# A deformation potential from X-rays and optics

X-rays measure the spacing of atomic planes in a strained film. Optics measures the energy between its light-hole and heavy-hole band edges, $E_{LH}-E_{HH}$. Together they give the deformation potential $b$, which says how strongly the valence band responds to a change of the crystal's shape.

The curves are calculated for a silicon-like film at zero wavevector, with rounded material constants and energy shifts linear in strain.

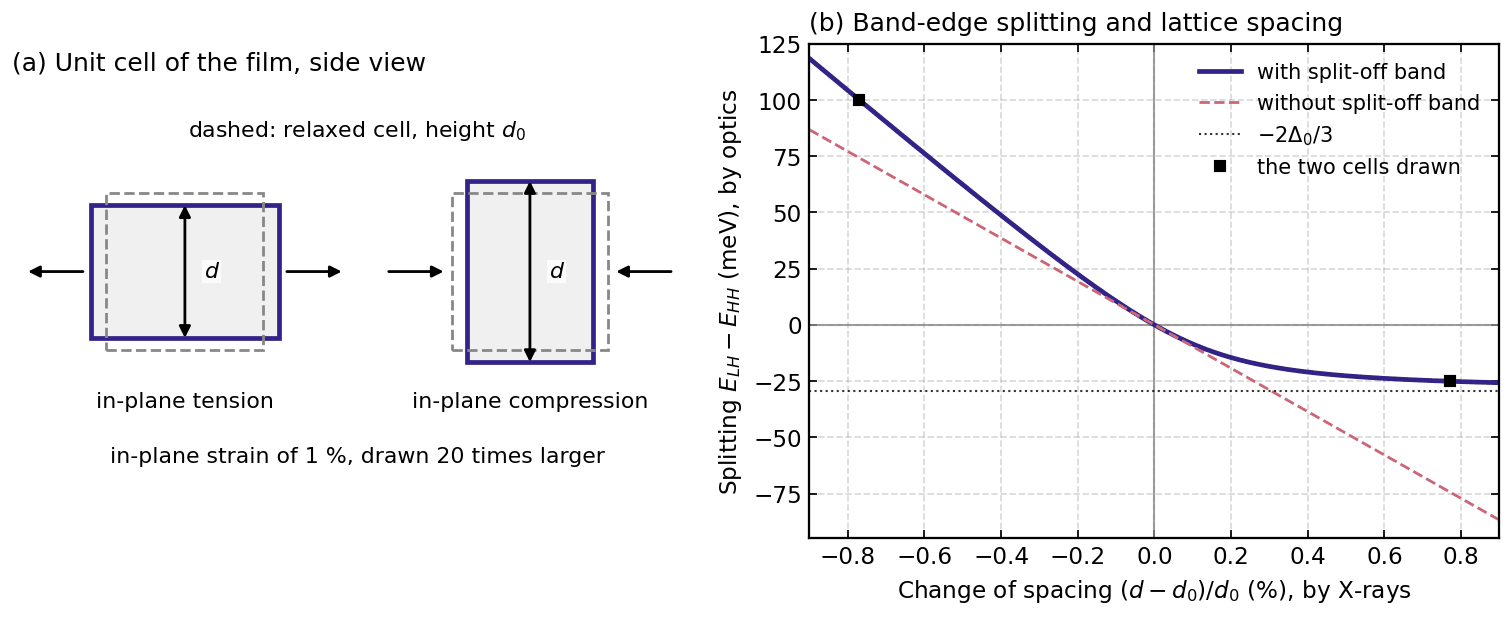

## From two readings to $b$

Let $\varepsilon_\perp=(d-d_0)/d_0$ be the strain along the film normal and $\varepsilon_\parallel$ the strain in the plane. Equal strain in all directions moves both edges together, so only the difference can split them. For small strain,

$$E_{LH}-E_{HH}=2b(\varepsilon_\perp-\varepsilon_\parallel).$$

X-rays supply $\varepsilon_\perp$, and the squares in (b) supply the link to $\varepsilon_\parallel$. The left one belongs to the cell stretched by 1 % and lies at $\varepsilon_\perp=-0.77\pm0.01\,\%$. Hence $\varepsilon_\parallel=-\varepsilon_\perp/0.77$.

For the energy, use the dashed line. It is the tangent to the solid curve at the origin, extended so that its slope is easy to read. At $-0.80\,\%$ its height is $77\pm2$ meV. There $\varepsilon_\parallel=+1.04\,\%$, so the strain difference is $-1.84\,\%$ and

$$b=\frac{0.077\ \text{eV}}{2\times(-0.0184)}=-2.1\ \text{eV}.$$

The height contributes 2.6 % to the uncertainty and the elastic ratio about 0.7 %. Rounded up, $b=-2.1\pm0.1$ eV.

## Which films would give the right answer?

Put the heights of the two squares into the same formula, with a strain difference of 1.77 % in size. The stretched film gives $|b|\approx2.8$ eV, the compressed one $0.7$ eV: a factor of four for one material.

The cause is a third band, the split-off band, which lies below the other two. Strain couples it to the light-hole state and pushes that state upwards, whichever way the film is strained. The heavy-hole state has no such partner. In tension the light-hole edge is already on top, so the gap widens; in compression it is underneath, so the gap narrows.

This suggests a better measurement: two films with small, opposite strains. Read the solid curve at $-0.2\,\%$ and $+0.2\,\%$, and average the sizes of the two splittings. Most of the push cancels. With a strain difference of 0.46 %, your average should give $|b|\approx2.0$ eV, within the reading error of the tangent's value.